Sommerfeld–Watson transform, Regge poles and the ground wave on a conducting sphere

1. Conventions and premises

I start from a partial-wave series

S(θ) = Σ_l (2l+1) a_l P_l(cos θ),  l = 0, 1, 2, …,  (1)

at a fixed angle 0 < θ < π, and rewrite it as one integral plus a sum over the poles of a_l in the complex l plane. The time dependence is exp(−iωt), so exp(iνθ) with Re ν > 0 travels towards increasing θ. I write λ for the complex degree and put ν = λ + 1/2, which makes the line Re λ = −1/2 the imaginary axis of ν.

The Legendre function of complex degree is

P_λ(z) = ₂F₁(−λ, λ+1; 1; (1−z)/2),  −1 < z ≤ 1.  (2)

At fixed z it is an entire function of λ. The substitution λ → −λ−1 exchanges the first two parameters, so P_λ is even in ν. At λ = l it is the Legendre polynomial, with P_l(−z) = (−1)^l P_l(z). I also use Laplace's asymptotic formula. For fixed 0 < χ < π and |ν| → ∞ with Re ν ≥ 0, and with the principal square root,

P_λ(cos χ) = √(2/(πν sin χ)) [cos(νχ − π/4) + O(exp(χ|Im ν|)/|ν|)].  (3)

I make three premises about the coefficients.

(A) The series (1) converges at the chosen θ.

(B) There is a function a(λ), meromorphic in Re λ ≥ −1/2, with a(l) = a_l. Its poles αₙ in that region, the Regge poles, are simple and have residues βₙ. None lies at a non-negative integer or on the line Re λ = −1/2, and along that line a(λ) grows no faster than a power. I write νₙ = αₙ + 1/2.

(C) There is a sequence of semicircles |ν| = L, Re ν ≥ 0, with L → ∞, on which √L max|a| → 0. They avoid the poles αₙ and keep a fixed minimum distance from the points λ = l.

2. The terms of the series as residues

I define

F(λ) = π (2λ+1) a(λ) P_λ(−cos θ)/sin πλ.  (4)

Since P_λ is entire, the singularities of F in Re λ ≥ −1/2 come from the zeros of sin πλ and from the poles of a. Near λ = l, sin πλ = (−1)^l π(λ−l) + …, so the residue there is

(−1)^l (2l+1) a_l P_l(−cos θ) = (2l+1) a_l P_l(cos θ).

The reversed argument of the Legendre function has cancelled the alternating sign, and the residue is the lth term of (1). At λ = αₙ the residue is −Tₙ, where I define

Tₙ = −π (2αₙ+1) βₙ P_αₙ(−cos θ)/sin παₙ.  (5)

Now I take a closed contour that runs from ν = −iL along one of the semicircles of (C), through ν = L to ν = iL, and returns down the imaginary ν axis. It is counterclockwise. With the line integral directed upwards, the residue theorem gives

(1/2πi) [∫_arc F dλ − ∫_line F dλ] = Σ_l (2l+1) a_l P_l(cos θ) − Σₙ Tₙ,  (6)

where the sums cover l + 1/2 < L and |νₙ| < L.

3. The arc drops out

In terms of ν, sin πλ = −cos πν, and

|cos πν|² = cos²(π Re ν) + sinh²(π Im ν).

At a fixed minimum distance from its zeros, |cos πν| therefore exceeds a positive constant times exp(π|Im ν|). Formula (3) with χ = π − θ bounds |P_λ(−cos θ)| by a constant times exp((π−θ)|Im ν|)/√L. As |2λ+1| = 2L on the arc,

|F| ≤ K √L max|a| exp(−θ|Im ν|),  (7)

with K independent of L. I put ν = L exp(iφ) and use |sin φ| ≥ 2|φ|/π for |φ| ≤ π/2. Over that range of φ,

∫ exp(−θL|sin φ|) L dφ ≤ 2 ∫₀^∞ exp(−2θLφ/π) L dφ = π/θ.

The arc integral is thus at most (πK/θ) √L max|a| in modulus, and it tends to zero by (C). On the line, the same exponential exp(−θ|Im ν|) multiplies a function that grows at most as a power, by (B). The line integral therefore converges absolutely.

4. The transform

I let L → ∞ in (6). The sum over l tends to S by (A), and both integrals have limits, so the pole sum converges too when its terms are taken in the groups enclosed by successive semicircles. The result is the Sommerfeld–Watson transform:

S(θ) = B(θ) − Σₙ π (2αₙ+1) βₙ P_αₙ(−cos θ)/sin παₙ = B(θ) + Σₙ Tₙ,  (8)

B(θ) = (i/2) ∫ (2λ+1) a(λ) P_λ(−cos θ) dλ/sin πλ.  (9)

The background integral B runs from λ = −1/2 − i∞ to λ = −1/2 + i∞. To put it on a real variable I set λ = −1/2 + it. Then dλ = i dt, 2λ+1 = 2it and sin πλ = −cosh πt, so that

B(θ) = i ∫ t a(−1/2 + it) P_(−1/2+it)(−cos θ) dt/cosh πt,  −∞ < t < ∞.  (10)

The Legendre function and the hyperbolic cosine are even in t, and the factor t is odd. Hence the part of a that is even in ν contributes nothing:

if a(−λ−1) = a(λ), then B = 0.  (11)

To check the sign I take a(λ) = 1/[(λ−α)(λ+α+1)], with Re α > −1/2 and α not an integer. This function is even in ν, falls as 1/ν², and has one pole in the right half of the ν plane, with β = 1/(2α+1). Equation (8) gives

Σ_l (2l+1) P_l(cos θ)/[(l−α)(l+α+1)] = −π P_α(−cos θ)/sin πα.

As α → 0 the l = 0 term on the left diverges as −1/α, and so does the right side.

5. A pole as a surface wave

I now consider a pole with Im αₙ > 0 and with |νₙ| large enough for the leading term of (3) to apply at the chosen θ. Written with νₙ, equation (5) is

Tₙ = 2πνₙ βₙ P_αₙ(−cos θ)/cos πνₙ.

I insert (3) with χ = π − θ and take the same factor out of both cosines:

cos(ν(π−θ) − π/4) = ½ exp(−iπν) [exp(iνθ + iπ/4) + exp(iν(2π−θ) − iπ/4)],

cos πν = ½ exp(−iπν) [1 + exp(2πiν)].

Because Im νₙ = Im αₙ > 0, the modulus of exp(2πiνₙ) is below 1, and I can expand the reciprocal of the last bracket in a geometric series. The prefactors combine as 2πν √(2/(πν sin θ)) = √(8πν/sin θ), which leaves

Tₙ ≈ βₙ √(8πνₙ/sin θ) Σ_j (−1)^j [exp(iνₙ(θ + 2πj) + iπ/4) + exp(iνₙ(2π − θ + 2πj) − iπ/4)],  (12)

with j = 0, 1, 2, ….

Each exponential is a wave running along a meridian from θ = 0. The first has covered the angle θ and j full circuits. The second has gone the other way round, through the antipode, and has covered 2π − θ and j full circuits. Each gains the phase Re νₙ per radian, and its amplitude falls by the factor exp(−Im αₙ) per radian. The factor 1/√(sin θ) spreads the squared amplitude over a circle of latitude, whose length is proportional to sin θ.

Relative to the wave on the shortest path, the next one has the modulus exp(−2(π−θ) Im αₙ). When this is small,

Tₙ ≈ βₙ √(8πνₙ/sin θ) exp(iθ Re νₙ + iπ/4) exp(−θ Im αₙ).  (13)

This is the surface wave damped as exp(−θ Im αₙ). Equation (8) rests on (A) to (C). Equation (13) needs in addition a large |νₙ|, an angle away from 0 and π, and a small ratio of the long-path wave to the short-path wave.

6. A vertical dipole on a conducting sphere

I take a perfectly conducting sphere of radius b in vacuum, and put k = ω/c and x = kb. A radial point dipole sits on the polar axis at r = r₀ > b, and the field is outgoing at infinity. In SI units the field equations are ∇×H = J − iωε₀E and ∇×E = iωμ₀H. With r̂ the radial unit vector, I express the fields through a scalar potential U(r, θ):

H = ∇×(rU r̂),  E = (i/(ωε₀)) [k² rU r̂ + ∇(∂(rU)/∂r)].

The equation for ∇×E is satisfied because a gradient has no curl and k² = ω²ε₀μ₀. The identity

∇×∇×(rU r̂) = ∇(∂(rU)/∂r) − r r̂ ∇²U

turns the equation for ∇×H into (∇² + k²)U = −J_r/r. I measure U in units of the current moment divided by r₀, so that the right side is minus a unit delta function at the dipole.

The magnetic field is azimuthal and equals −∂U/∂θ, so U on the sphere determines the magnetic field there. The tangential electric field is proportional to ∂²(rU)/∂r∂θ. I make it vanish by imposing ∂(rU)/∂r = 0 at r = b.

For the radial functions I use

ψ_λ(s) = √(πs/2) J_ν(s),  ξ_λ(s) = √(πs/2) H_ν(s),

where J_ν is the Bessel function and H_ν is the Hankel function of the first kind, which is outgoing. A prime means the derivative with respect to the argument. Both functions obey

ξ″ = [(ν² − 1/4)/s² − 1] ξ,  (14)

and their Wronskian is ψξ′ − ψ′ξ = i. Without the sphere, the addition theorem for spherical waves gives, for r < r₀ and at distance D from the dipole,

exp(ikD)/(4πD) = (i/(4πk r r₀)) Σ_l (2l+1) ψ_l(kr) ξ_l(kr₀) P_l(cos θ).

To meet the boundary condition I add an outgoing wave to each term, replacing ψ_l(kr) by ψ_l(kr) − ξ_l(kr) ψ_l′(x)/ξ_l′(x). The derivative of this combination vanishes at r = b, and by the Wronskian its value there is i/ξ_l′(x). On the surface, therefore,

U = −(1/(4πx r₀)) Σ_l (2l+1) [ξ_l(kr₀)/ξ_l′(x)] P_l(cos θ).  (15)

Next I lower the dipole onto the surface. For large l, ξ_l(s) = −i (2l−1)!! s^(−l) [1 + O(1/l)], so the coefficient of P_l in (15) is (b/r₀)^l [2 + O(1/l)]/(4πr₀), uniformly for r₀ near b. By (3), P_l(cos θ) is an oscillating term of size 1/√l plus a remainder of order l^(−3/2). The product of the constant 2 with the oscillating term gives a series that converges by Dirichlet's test, uniformly as r₀ → b. The rest converges absolutely and uniformly. I may thus set r₀ = b term by term, and (A) holds:

U = S(θ)/(4πb),  a(λ) = −ξ_λ(x)/(x ξ_λ′(x)).  (16)

The recurrence H_ν′ = H_(ν−1) − (ν/x) H_ν puts this in the form that I use for computing:

g(λ) ≡ 1/a(λ) = λ − x H_(ν−1)(x)/H_ν(x).  (17)

The poles αₙ are the zeros of g, and βₙ = 1/(dg/dλ) at αₙ.

7. The premises for the sphere

Symmetry. The Hankel function is entire in its order, so a(λ) is meromorphic. It obeys H_(−ν) = exp(iπν) H_ν, and this factor cancels in the ratio (16). Hence a is even in ν.

Position of the poles. A pole requires ξ_λ′(x) = 0. I multiply (14) by the complex conjugate ξ* and take the imaginary part:

d/ds Im(ξ* ξ′) = Im(ν²) |ξ|²/s².

For s → ∞, ξ approaches exp(i(s − πν/2 − π/4)), so Im(ξ* ξ′) tends to exp(π Im ν). At s = x it vanishes when λ is a pole. Integration from x to infinity then gives

2 Re νₙ Im νₙ ∫ₓ^∞ |ξ|² ds/s² = exp(π Im νₙ) > 0.  (18)

No pole can lie on the real or the imaginary ν axis, and every pole with Re νₙ > 0 has Im αₙ > 0. The right side of (18) is the outward flux at infinity, and no flux enters the conductor, so the damping of the surface wave is a loss by radiation. I keep the simplicity of the poles as a premise.

Large order. At fixed x and large |ν|, away from the integers, the two Bessel series in

H_ν = [J_(−ν) − exp(−iπν) J_ν]/(i sin πν)

reduce to their first terms, each with a relative correction of order 1/ν. These terms go as x^(−ν) and x^ν, so x d/dx multiplies them by −ν and ν. I call ρ the ratio exp(−iπν) J_ν/J_(−ν). The reflection formula for the gamma function and Stirling's formula then give

a ≈ (1 − ρ)/(ν(1 + ρ)),  ρ ≈ i (e·x/(2ν))^(2ν)/(exp(2πiν) − 1),  (19)

where e is the base of natural logarithms.

I choose L with its fractional part between 1/8 and 3/8, which keeps the semicircle away from integer and half-integer ν. On the lower quarter circle ρ is exponentially small. On the upper one, with ν = L exp(iφ),

ln|ρ| ≈ 2L [φ sin φ − cos φ ln(2L/(e·x))].

This rises with φ and passes through zero once, at an angle that tends to π/2 as L grows. There the derivative d(ln ρ)/dν ≈ −2 ln(2ν/x) is large and nearly real. A step along the arc is nearly real in ν and changes the modulus of ρ, whereas a step outwards is nearly imaginary and turns its phase.

In each allowed interval of sufficiently large L, I can therefore pick a radius for which ρ = 1 at the crossing. Then (1 − ρ)/(1 + ρ) stays bounded on the whole arc, |a| is of order 1/L, and (C) holds. On the imaginary axis (19) gives |a| ≈ 1/|ν|, which completes (B).

The transform applies, and by (11) the background vanishes. The potential on the sphere is a sum of pole terms:

U = (1/(4πb)) Σₙ Tₙ.  (20)

8. The poles of a large sphere

For x ≫ 1 I introduce the scale m = (x/2)^(1/3) and put ν = x + mτ and s = x + mη. As m → ∞ at fixed τ and η, the bracket in (14) becomes (τ − η)/m², and the equation turns into Airy's equation,

d²ξ/dη² = (τ − η) ξ.

The transition-region formula for the Hankel function, H_ν(x) ≈ [Ai(τ) − i Bi(τ)]/m, selects the solution. Thus ξ is proportional to w(τ − η), where

w(τ) = Ai(τ) − i Bi(τ) = 2 exp(−iπ/3) Ai(τ exp(2πi/3)).

Since d/ds = (1/m) d/dη, I have ξ′/ξ ≈ −w′/(mw) at s = x, and (16) becomes

a ≈ m w(τ)/(x w′(τ)).

The zeros of Ai′ lie on the negative real axis, and I call them −qₙ, with q₁ < q₂ < …. The zeros of w′ are then τₙ = qₙ exp(iπ/3). They are simple, because w″ = τw does not vanish there, and the residue of w/w′ in τ is 1/τₙ. With dλ = m dτ and x = 2m³ I obtain, for fixed n,

νₙ ≈ x + m qₙ exp(iπ/3),  βₙ ≈ m²/(x τₙ) = 1/(2mτₙ).  (21)

The damping constant Im αₙ ≈ (√3/2) m qₙ increases with n, so the first pole dominates when mθ is large. In terms of the distance d = bθ along the surface, its exponential factor is exp(−d/Λ), with

Λ = b/Im α₁ ≈ (2/(√3 q₁)) (2b²/k)^(1/3).  (22)

Its phase velocity along the surface is ωb/Re ν₁ = c x/Re ν₁, which by (21) is below c.

I define the attenuation factor W by comparing U with twice the free-space wave at the distance d:

U = W exp(ikd)/(2πd),  so that  W = (θ/2) exp(−ixθ) S.  (23)

Finally I insert (21) into (13) and replace νₙ by x under the square root. The phase exp(ixθ) cancels, and the prefactor is (θ/(4m)) √(16πm³/sin θ) = √(πmθ) √(θ/sin θ). The leading poles of a large sphere therefore give

W ≈ exp(iπ/4) √(πmθ) √(θ/sin θ) Σₙ exp(imθτₙ)/τₙ.  (24)

9. Numerical illustration

I take a model sphere, perfectly conducting and in vacuum, with an assumed radius b = 1 km. A vertical dipole on its surface radiates at 2 MHz, and the receiver is on the surface at d = 1 km. Then x = 41.92, m = 2.757 and θ = 1 rad.

The first three zeros of Ai′ have q₁ = 1.0188, q₂ = 3.2482 and q₃ = 4.8201. Equation (21) gives the estimates

ν₁ ≈ 43.321 + 2.433i,
ν₂ ≈ 46.395 + 7.756i,
ν₃ ≈ 48.562 + 11.509i.

From these starting values I find the zeros of (17) by Newton's method. I take the residues from the slope of g, and the pole terms from (5) with the Legendre function (2):

ν₁ = 43.345 + 2.392i,  β₁ = 0.0900 − 0.154i,  |T₁| = 0.588,
ν₂ = 46.372 + 7.796i,  β₂ = 0.0257 − 0.0482i,  |T₂| = 8.42 × 10⁻⁴,
ν₃ = 48.501 + 11.621i,  β₃ = 0.0166 − 0.0324i,  |T₃| = 1.26 × 10⁻⁵.

For an independent value I sum (1) directly. Its terms fall off as slowly as 1/√l, so I weight them with ½ erfc((l − l₀)/Δ). Summation by parts shows that the weighted series is an average of the partial sums around l₀, which tends to S as l₀ → ∞ at fixed Δ. With l₀ = 90, Δ = 9 and terms up to l = 135, the comparison is

partial waves:  Re S = 0.379430,  Im S = -0.447707,
first pole:  Re S = 0.379913,  Im S = -0.448388,
three poles:  Re S = 0.379429,  Im S = -0.447707.

The relative difference from the partial-wave sum is 0.0014 with one pole and 6 × 10⁻⁷ with three.

For the first pole, the wave that goes the long way round has 3.6 × 10⁻⁵ times the amplitude of the short-path wave. The single damped wave (13) reproduces T₁ with a relative difference of 0.0018. It travels at 0.967 times the speed of light and has the decay length Λ = 418 m, against 411 m from the large-sphere form in (22).

The partial-wave sum and (23) give |W| = 0.293. The large-sphere formula (24) with three terms gives 0.276, which is lower by 5.9 percent at this value of x. The potential at the receiver thus lies 10.6 dB below twice the free-space wave, and the surface wave of the first Regge pole accounts for it to better than one percent.

How far from the dipole does a single surface wave take over? I plot |W| against θ at fixed x = 41.92 from the first three pole terms (5), from the damped wave (13) of the first pole and from the large-sphere formula (24), with the partial-wave sum as a point at θ = 1 rad. The single wave falls short at the smallest angles, where the higher poles still contribute, but it joins the three-pole curve well before that point and then decays almost exponentially, while (24) stays a little below the three-pole curve throughout.

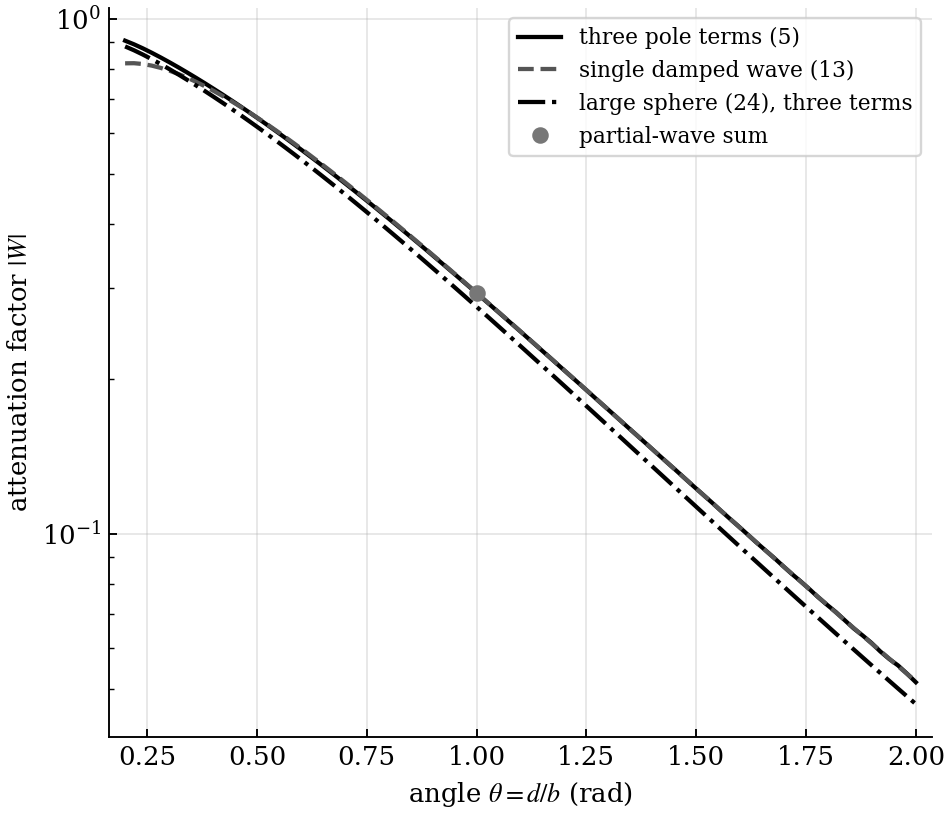

